## Appendix: Response of the effective number of independent regions

**Question.** A SiC wafer of diameter $D=$ 150 mm has a doping correlation length $\ell=$ 8 mm. How does its effective number of independent regions respond if, one at a time, $\ell$ becomes 4 mm, $\ell$ becomes 12 mm, or $D$ becomes 200 mm? What changes if $n=$ 100 measured sites become 400?

**Premises.** The wafer is a full disk of area $A=\pi D^2/4$. Doping has a constant mean, variance $\sigma^2$ and correlation $e^{-r/\ell}$ at separation $r$. Let $V$ be the variance of the true area average, and define $N=\sigma^2/V$.

### Result

Two copies of the disk shifted by $r=uD$ overlap in the area $\tfrac12D^2g(u)$, with $g(u)=\arccos u-u\sqrt{1-u^2}$. Averaging the correlation over all pairs of points, with $\kappa=D/\ell$, gives

$$\frac{V}{\sigma^2}=\frac{2\pi}{A^2}\int_0^D r\,e^{-r/\ell}\,\frac{D^2}{2}\,g(r/D)\,dr=\frac{16}{\pi}\int_0^1 u\,g(u)\,e^{-\kappa u}\,du .$$

Substituting $x=\kappa u$,

$$N=\frac{\kappa^2}{8h(\kappa)},\qquad h(\kappa)=\frac{2}{\pi}\int_0^\kappa x\,g(x/\kappa)\,e^{-x}\,dx .$$

Since $g(0)=\pi/2$, $h\to1$ for $\ell\ll D$. Then $V\approx2\pi\ell^2\sigma^2/A$ and $N\approx A/(2\pi\ell^2)=\kappa^2/8$.

### Prediction by reasoning

The leading form says that $N$ follows the square of $D/\ell$: a shorter $\ell$ or a larger $D$ raises $N$, and a longer $\ell$ lowers it.

The wafer edge weakens this response. Because $g'(u)=-2\sqrt{1-u^2}$, $g$ falls with $u$ but stays above $\pi/2-2u$ for $u>0$. Hence $h$ rises with $\kappa$, and

$$1-\frac{8}{\pi\kappa}<h(\kappa)<1 .$$

If $\kappa$ becomes $\kappa'$, $N$ is multiplied by $(\kappa'/\kappa)^2\,h(\kappa)/h(\kappa')$. For $\kappa'>\kappa$ this factor lies between $(\kappa'/\kappa)^2[1-8/(\pi\kappa)]$ and $(\kappa'/\kappa)^2$. For $\kappa'<\kappa$ it lies between $(\kappa'/\kappa)^2$ and $(\kappa'/\kappa)^2/[1-8/(\pi\kappa')]$, provided $\kappa'>8/\pi$.

### Calculation

The integral for $V$ gives:

| Case | $\kappa^2/8$ | $N$ | Predicted factor | Calculated factor |
|---|---|---|---|---|
| Original wafer | 43.9 | 50.8 | 1 | 1 |
| $\ell=$ 4 mm | 176 | 189 | 3.46 to 4 | 3.71 |
| $\ell=$ 12 mm | 19.5 | 24.4 | 0.444 to 0.558 | 0.481 |
| $D=$ 200 mm | 78.1 | 87.0 | 1.54 to 1.78 | 1.71 |

All three factors lie within their predicted intervals.

Where does the leading form $\kappa^2/8$ describe $N$, and where does it fail? The plot shows it with the full integral against $\kappa=D/\ell$, the only parameter on which $N$ depends, and marks the original wafer at $\kappa=$ 18.8. The curves draw together at large $\kappa$, but towards small $\kappa$ the full $N$ levels off near 1 while the leading form keeps falling.

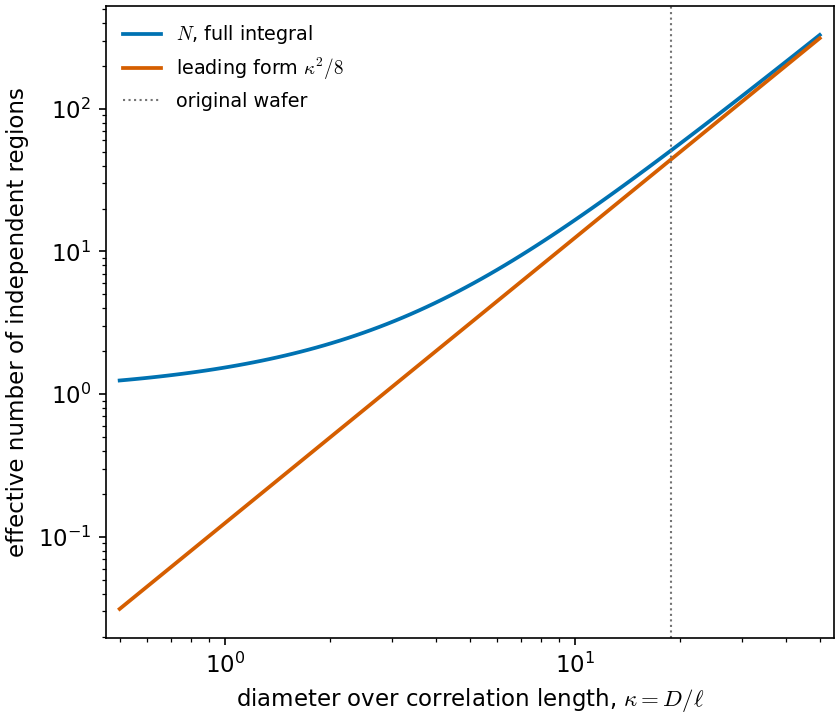

### Denser measurement

Let the $n$ sites be drawn independently and uniformly over the original wafer, independently of the doping, and measured without error. Their equally weighted mean has $n$ variance terms $\sigma^2$ and $n(n-1)$ covariance terms of average $V$, so

$$\operatorname{Var}(\bar y_n)=\frac{n\sigma^2+n(n-1)V}{n^2}=V+\frac{\sigma^2-V}{n}.$$

**Reasoning.** More sites lower this variance, but $V$ and $N$ stay fixed. Four times as many sites leave one quarter of the excess over $V$.

**Calculation.** The ratio $\sigma^2/\operatorname{Var}(\bar y_n)$ rises from 33.9 to 45.2, a factor of 1.33. As $n\to\infty$ it approaches $N=$ 50.8 from below: denser sampling of this kind cannot exceed the wafer's own number of independent regions.